# Appendix: Limits and scaling of the alpha-power delay for a fast input ramp

## Premises and result

An inverter discharges a constant load capacitance $C$ from $V_{DD}$ to ground. Its input rises linearly from 0 at $t=0$ to $V_{DD}$ at $t=t_T$ and then stays there. The delay $t_p$ runs from the input crossing of $V_{DD}/2$, at $t=t_T/2$, to the output crossing of $V_{DD}/2$, at $t=t_{50}$. A negative $t_p$ means that the output crosses first.

The model has four further premises:

- The pull-up current and the input-to-output coupling capacitance are zero.
- The pull-down current is zero below the threshold voltage $V_T$.
- Above threshold, and for outputs between $V_{DD}$ and $V_{DD}/2$, the pull-down current is saturated and depends on the input voltage alone:
$$I_D=I_{D0}\left(\frac{V_{in}-V_T}{V_{DD}-V_T}\right)^{\alpha}.$$
- The parameters satisfy $\alpha\ge 1$ and $0<v_T<1$, with $v_T=V_T/V_{DD}$.

With $x=t/t_T$, the charge removed during the whole ramp is
$$Q_r=I_{D0}t_T\int_{v_T}^{1}\left(\frac{x-v_T}{1-v_T}\right)^{\alpha}dx=I_{D0}t_T\,\frac{1-v_T}{1+\alpha}.$$

The output reaches $V_{DD}/2$ when the charge $CV_{DD}/2$ has been removed. If the ramp has ended by then, the rest flows at the constant current $I_{D0}$:
$$\frac{CV_{DD}}{2}=Q_r+I_{D0}(t_{50}-t_T).$$

Solving for $t_{50}$ and subtracting $t_T/2$ gives
$$t_p=\tau+\kappa t_T,\qquad \tau=\frac{CV_{DD}}{2I_{D0}},\qquad \kappa=\frac12-\frac{1-v_T}{1+\alpha}.$$

The condition $Q_r\le CV_{DD}/2$ sets the range of this fast-ramp law:
$$t_T\le t_c=\frac{1+\alpha}{1-v_T}\,\tau .$$

## Dimensional analysis

The six dimensional quantities are $t_p$, $t_T$, $C$, $V_{DD}$, $V_T$ and $I_{D0}$. Time, charge and voltage serve as base dimensions. The exponents of $C$, $V_{DD}$ and $I_{D0}$ in this basis are $(0,1,-1)$, $(0,0,1)$ and $(-1,1,0)$. Their determinant is $-1$, so these three quantities are dimensionally independent, and three dimensionless groups remain beside $\alpha$:
$$d=\frac{t_p}{\tau},\qquad \theta=\frac{t_T}{\tau},\qquad v_T .$$

The delay therefore has the form $d=f(\theta,v_T,\alpha)$. The charge balance supplies the function in the fast range:
$$d=1+\kappa\theta,\qquad \theta\le\theta_c=\frac{1+\alpha}{1-v_T}.$$

Multiplying $C$ and $t_T$ by one common factor leaves $\theta$ unchanged and multiplies $t_p$ by that factor. The logarithmic sensitivities of $t_p$ to $C$ and to $t_T$ are $\tau/t_p$ and $\kappa t_T/t_p$, and they add to 1.

## Ramp duration

**Short ramps.** As $\theta\to0$ the delay tends to the step response $\tau$, with the leading correction $\kappa t_T$. Its coefficient can be written
$$\kappa=\frac{\alpha-1+2v_T}{2(1+\alpha)},$$
which is positive under the stated premises. A longer ramp therefore lengthens the delay throughout the fast range. The correction stays below one tenth of $\tau$ for $t_T<\tau/(10\kappa)$.

**The end of the fast range.** At $t_T=t_c$ the output reaches $V_{DD}/2$ just as the ramp ends, so $t_p=t_c/2$. The ramp term there is
$$\kappa\theta_c=\frac{1+\alpha}{2(1-v_T)}-1$$
in units of $\tau$. It reaches the step term within the fast range if and only if $v_T\ge 1-(1+\alpha)/4$. Below that threshold ratio the step term is the larger one up to $t_c$.

**Long ramps.** For $t_T\ge t_c$ the crossing occurs during the ramp. The charge integral then ends at $x_{50}=t_{50}/t_T$, and the balance reads
$$I_{D0}t_T\,\frac{1-v_T}{1+\alpha}\left(\frac{x_{50}-v_T}{1-v_T}\right)^{1+\alpha}=\frac{CV_{DD}}{2}.$$

Hence
$$t_p=t_T\left[v_T-\frac12+(1-v_T)\left(\frac{t_c}{t_T}\right)^{1/(1+\alpha)}\right].$$

At $t_c$ this slow branch has the value $t_c/2$ and the slope $\kappa$, so it joins the fast law smoothly to first order. The second derivative jumps from zero to a negative value, which gives the leading departure just above the crossover:
$$t_p-(\tau+\kappa t_T)\simeq-\frac{\alpha(1-v_T)^2}{2(1+\alpha)^3}\,\frac{(t_T-t_c)^2}{\tau}.$$

The slow branch is the sum of a term linear in $t_T$ and a positive multiple of $t_T^{\alpha/(1+\alpha)}$, so it is concave. The fast law is its tangent at $t_c$ and overestimates the delay for every $t_T>t_c$.

As $t_T\to\infty$ the behaviour depends on the threshold ratio:

- For $v_T\ne\frac12$ the leading term is $(v_T-\frac12)t_T$. The correction grows as $t_T^{\alpha/(1+\alpha)}$.
- For $v_T=\frac12$ the linear term vanishes and $t_p=\frac12\,t_c^{1/(1+\alpha)}\,t_T^{\alpha/(1+\alpha)}$.
- For $v_T<\frac12$ the delay passes through a maximum at $t_m$ and through zero at $t_0$:
$$t_0=t_c\left(\frac{1-v_T}{\frac12-v_T}\right)^{1+\alpha},\qquad t_m=t_0\left(\frac{\alpha}{1+\alpha}\right)^{1+\alpha}.$$

The maximum follows from setting the derivative of the slow branch to zero. Its height is $t_p(t_m)=t_m(\frac12-v_T)/\alpha$.

## Load and drive current

At fixed $t_T$, $V_{DD}$, $v_T$ and $\alpha$, the fast range ends at a load $C_c$ when $I_{D0}$ is fixed, or at a drive current $I_c$ when $C$ is fixed:
$$C_c=\frac{2I_{D0}t_T(1-v_T)}{(1+\alpha)V_{DD}},\qquad I_c=\frac{(1+\alpha)CV_{DD}}{2t_T(1-v_T)}.$$

The fast law applies for $C\ge C_c$ or $I_{D0}\le I_c$. For large $C$ or small $I_{D0}$ the delay approaches $\tau$, and the relative correction $\kappa\theta$ falls as $I_{D0}/C$.

In the opposite regime $t_c/t_T$ equals $C/C_c$ or $I_c/I_{D0}$. The slow branch then tends to $(v_T-\frac12)t_T$, and its leading correction is proportional to $(C/I_{D0})^{1/(1+\alpha)}$.

## Threshold ratio and exponent

**Threshold ratio at fixed $I_{D0}$.** The ramp coefficient is linear in $v_T$:
$$\kappa=\frac{\alpha-1}{2(1+\alpha)}+\frac{v_T}{1+\alpha}.$$

For $v_T\to0$ the first part remains and the second is the correction. The two are equal at $v_T=(\alpha-1)/2$, and above this ratio the threshold part is the larger. For $v_T\to1$ the coefficient tends to $\frac12$, with the correction $-(1-v_T)/(1+\alpha)$: the transistor then turns on at the end of the ramp, half a ramp after the input crossing.

If $\theta\le1+\alpha$, the fast condition holds for every $v_T$ between 0 and 1. Otherwise it requires $v_T\ge1-(1+\alpha)/\theta$.

**Exponent at fixed $I_{D0}$.** The two ends of the range of $\alpha$ are
$$\kappa=\frac{v_T}{2}+\frac{(1-v_T)(\alpha-1)}{4}+O\big((\alpha-1)^2\big),\qquad \alpha\to1,$$
$$\kappa=\frac12-\frac{1-v_T}{\alpha}+O(\alpha^{-2}),\qquad \alpha\to\infty .$$

The fast condition requires $\alpha\ge\theta(1-v_T)-1$. It therefore holds for all $\alpha\ge1$ when $\theta(1-v_T)\le2$.

## Supply voltage

A change of supply also changes the full-drive current. Let $I_{D0}=B(V_{DD}-V_T)^\alpha$, with $B$, $V_T$, $C$, $\alpha$ and $t_T$ fixed. Then
$$\tau=\frac{CV_{DD}}{2B(V_{DD}-V_T)^\alpha},\qquad t_c=\frac{(1+\alpha)CV_{DD}^2}{2B(V_{DD}-V_T)^{1+\alpha}}.$$

The fast-law delay has the supply derivative
$$\frac{dt_p}{dV_{DD}}=\tau\left(\frac1{V_{DD}}-\frac{\alpha}{V_{DD}-V_T}\right)-\frac{t_TV_T}{(1+\alpha)V_{DD}^2}.$$
Both terms are negative for $\alpha\ge1$, so the delay falls as the supply rises.

**Low supply.** Let $\delta=V_{DD}-V_T\to0$. Then $t_c$ diverges and the fast law applies at any fixed $t_T$:
$$t_p=\frac{CV_T}{2B\delta^\alpha}\left(1+\frac{\delta}{V_T}\right)+\frac{t_T}{2}+O(\delta).$$
For $\alpha>1$ the leading relative correction is $\delta/V_T$. For $\alpha=1$ the ramp term $t_T/2$ is of the same order as this correction.

**High supply.** The logarithmic slope of the crossover,
$$\frac{d\ln t_c}{d\ln V_{DD}}=2-\frac{1+\alpha}{1-v_T},$$
is negative, so $t_c$ falls steadily as the supply rises. For $\alpha>1$ it tends to zero as $V_{DD}^{1-\alpha}$, and a fixed ramp leaves the fast range at one crossover supply. Above it the slow branch becomes
$$t_p=t_T\left[-\frac12+\left(\frac{(1+\alpha)CV_{DD}^{1-\alpha}}{2Bt_T}\right)^{1/(1+\alpha)}+\frac{V_T}{V_{DD}}\right].$$
Its limit is $-t_T/2$, and the middle term is the leading correction. For $\alpha=1$, $t_c$ tends to $C/B$ from above, so a ramp with $t_T\le C/B$ stays in the fast range at every supply above $V_T$.

## Numbers for a model inverter

The setting is a model inverter labelled 45 nm, with $V_{DD}=$ 1.0 V, $\alpha=$ 1.1 and $t_T=$ 15 ps. The assumed parameters are $V_T=$ 0.3 V, $C=$ 2 fF and $I_{D0}=$ 0.1 mA. All results below belong to this model.

The step delay is $\tau=$ 10 ps, which gives $\theta=$ 1.50 and $\kappa=$ 0.167. The crossover lies at $t_c=$ 30 ps, so the given ramp is in the fast range. The delay is
$$t_p=\tau+\kappa t_T=12.5\ \text{ps}.$$

The ramp contributes 2.50 ps of this. The logarithmic sensitivities are 0.800 to the load and 0.200 to the ramp duration. The table follows the delay through both ranges with all other parameters fixed.

| Ramp duration | $t_T$ (ps) | $t_p$ (ps) |
|---|---:|---:|
| Step input | 0 | 10 |
| Given ramp | 15 | 12.5 |
| Crossover $t_c$ | 30 | 15 |
| Twice the crossover | 60 | 18.2 |
| Maximum delay $t_m$ | 107 | 19.5 |
| Zero delay $t_0$ | 417 | 0 |

At twice the crossover the continued fast law would give 20 ps, above the slow-branch value in the table.

The full delay leaves the straight line of the fast law smoothly at $t_c$, then flattens and passes through its maximum at $t_m$, while the continued fast law keeps rising. Both are plotted against the ramp duration, with $V_{DD}=$ 1.0 V, $V_T=$ 0.3 V, $\alpha=$ 1.1, $C=$ 2 fF and $I_{D0}=$ 0.1 mA held fixed.

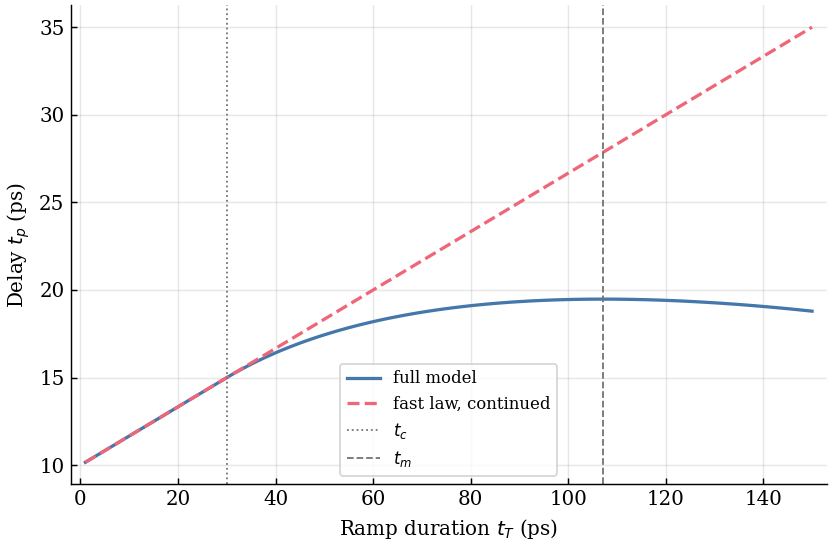

The other boundaries for this model are as follows:

- **Small ramp correction.** The ramp term is below one tenth of $\tau$ for $t_T<$ 6 ps.
- **Load and drive.** At the given ramp duration the fast range ends at $C_c=$ 1 fF or at $I_c=$ 0.200 mA.
- **Threshold ratio.** The model value $v_T=$ 0.300 exceeds $(\alpha-1)/2=$ 0.0500, so the threshold part of $\kappa$ is the larger. It lies below $1-(1+\alpha)/4=$ 0.475, so the step term exceeds the ramp term throughout the fast range. Since $\theta<1+\alpha$, no value of $v_T$ between 0 and 1 at fixed $I_{D0}$ leaves that range.
- **Exponent.** The first-order expansion about $\alpha=1$ gives $\kappa\simeq$ 0.1675, against 0.1667 from the full expression. Since $\theta(1-v_T)<2$, every $\alpha\ge1$ at fixed $I_{D0}$ satisfies the fast condition.
- **Supply.** With $B$ and $V_T$ fixed, the local slope $dt_p/dV_{DD}$ is −7.86 ps/V. Continued under the same premises, the model leaves the fast range at $V_{DD}=$ 3.58 V.